# Oral examination: how sharp a Gaussian can a grid carry?

*In some electronic-structure methods, the electron density is assembled from products of two Gaussian functions, placed on a grid of spacing $h$. The model case here is one s-type product, $e^{-pr^2}$ with $p = 2.5$ Å⁻², its transform calculated exactly and from grid samples. A grid is accepted if the exact amplitude at its limit, $G_x=\pi/h$, is at most $10^{-5}$ of that at $G=0$.*

**Examiner:** Which of the two grids would you accept for this product?

**Student:** I follow the grey curve to the wave vector of each black dot and compare it with the dotted line. At grid 3's limit it is far below the line; at grid 4's it is still above. I accept grid 3.

**Examiner:** Why does the orange curve climb again after its dot?

**Student:** On points $h$ apart, waves whose $G_x$ differs by $2\pi/h$ have identical values. The sampled transform must therefore repeat, and the descent comes back as its mirror image about the dot.

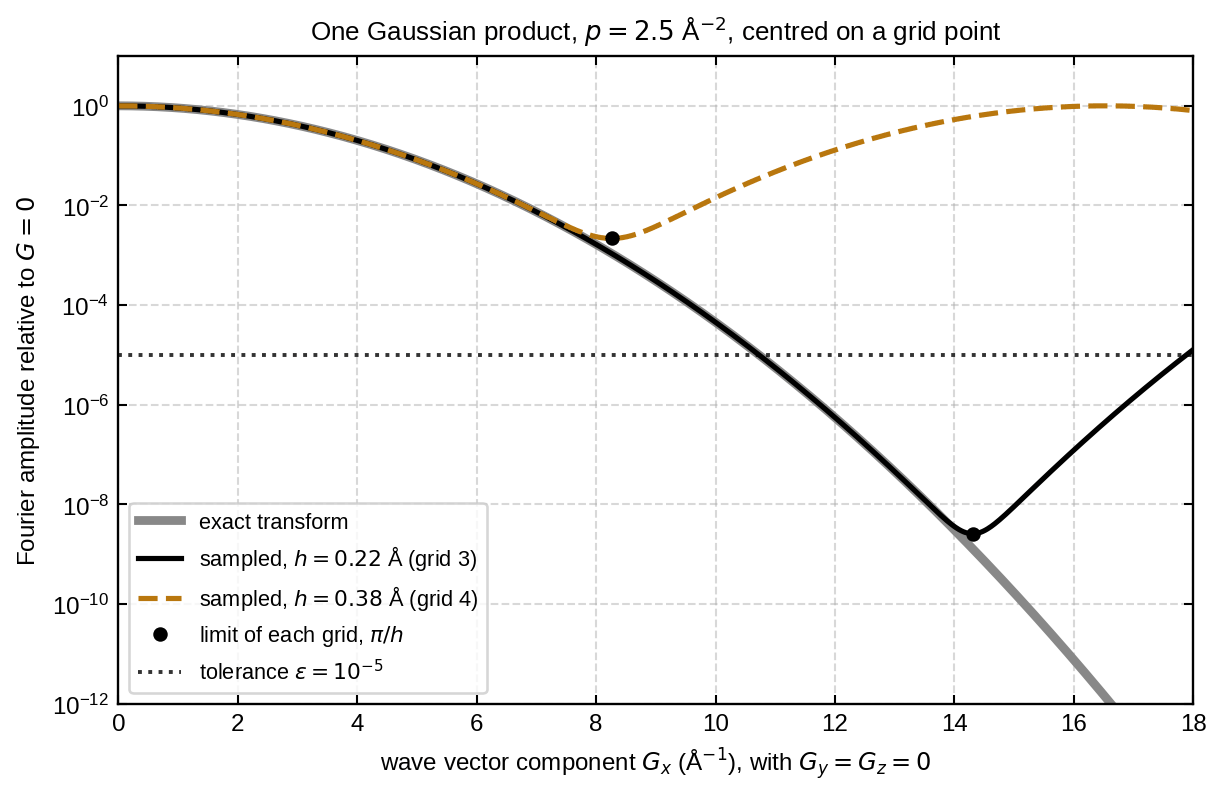

**Examiner:** Grid 3 has room to spare. What is the largest exponent $p$ it could carry at the same tolerance?

**Student:** The grey curve meets the dotted line at some wave vector. Grid 3's limit lies about a third farther out. So $p$ may be a third larger, about 3.3 Å⁻².

**Examiner:** You have assumed that $p$ grows in proportion to the wave vector. Go to half the wave vector of that crossing. How many decades has the grey curve fallen there?

**Student:** At the crossing it has fallen five. At half the distance… only a little over one. That is a quarter of five, not half. The logarithm falls as $G_x^2$.

**Examiner:** And how does $p$ enter?

**Student:** The exponent has no units, and $p$ is an inverse length squared, so it can only contain $G_x^2/p$. To keep the same amplitude at the limit, $p$ must grow as the square of the wave vector:

$$p_{\max}\approx 2.5\times\left(\tfrac{4}{3}\right)^2\approx 4.4\ \text{Å}^{-2}.$$

**Examiner:** Now a product with $p=2$ Å⁻². It is smoother than the one drawn. Can it move to the cheaper grid 4?

**Student:** Grid 4's limit lies at about 0.77 of the crossing's wave vector. That gives $2.5\times0.77^2\approx1.5$ Å⁻². So no, it stays on grid 3.

**Examiner:** Then which products belong on grid 3, if each goes to the coarsest grid that accepts it?

**Student:** Those with exponents between about 1.5 and 4.4 Å⁻², a factor of three. The two limits differ by a factor of only about 1.7 in wave vector, but the exponent feels its square.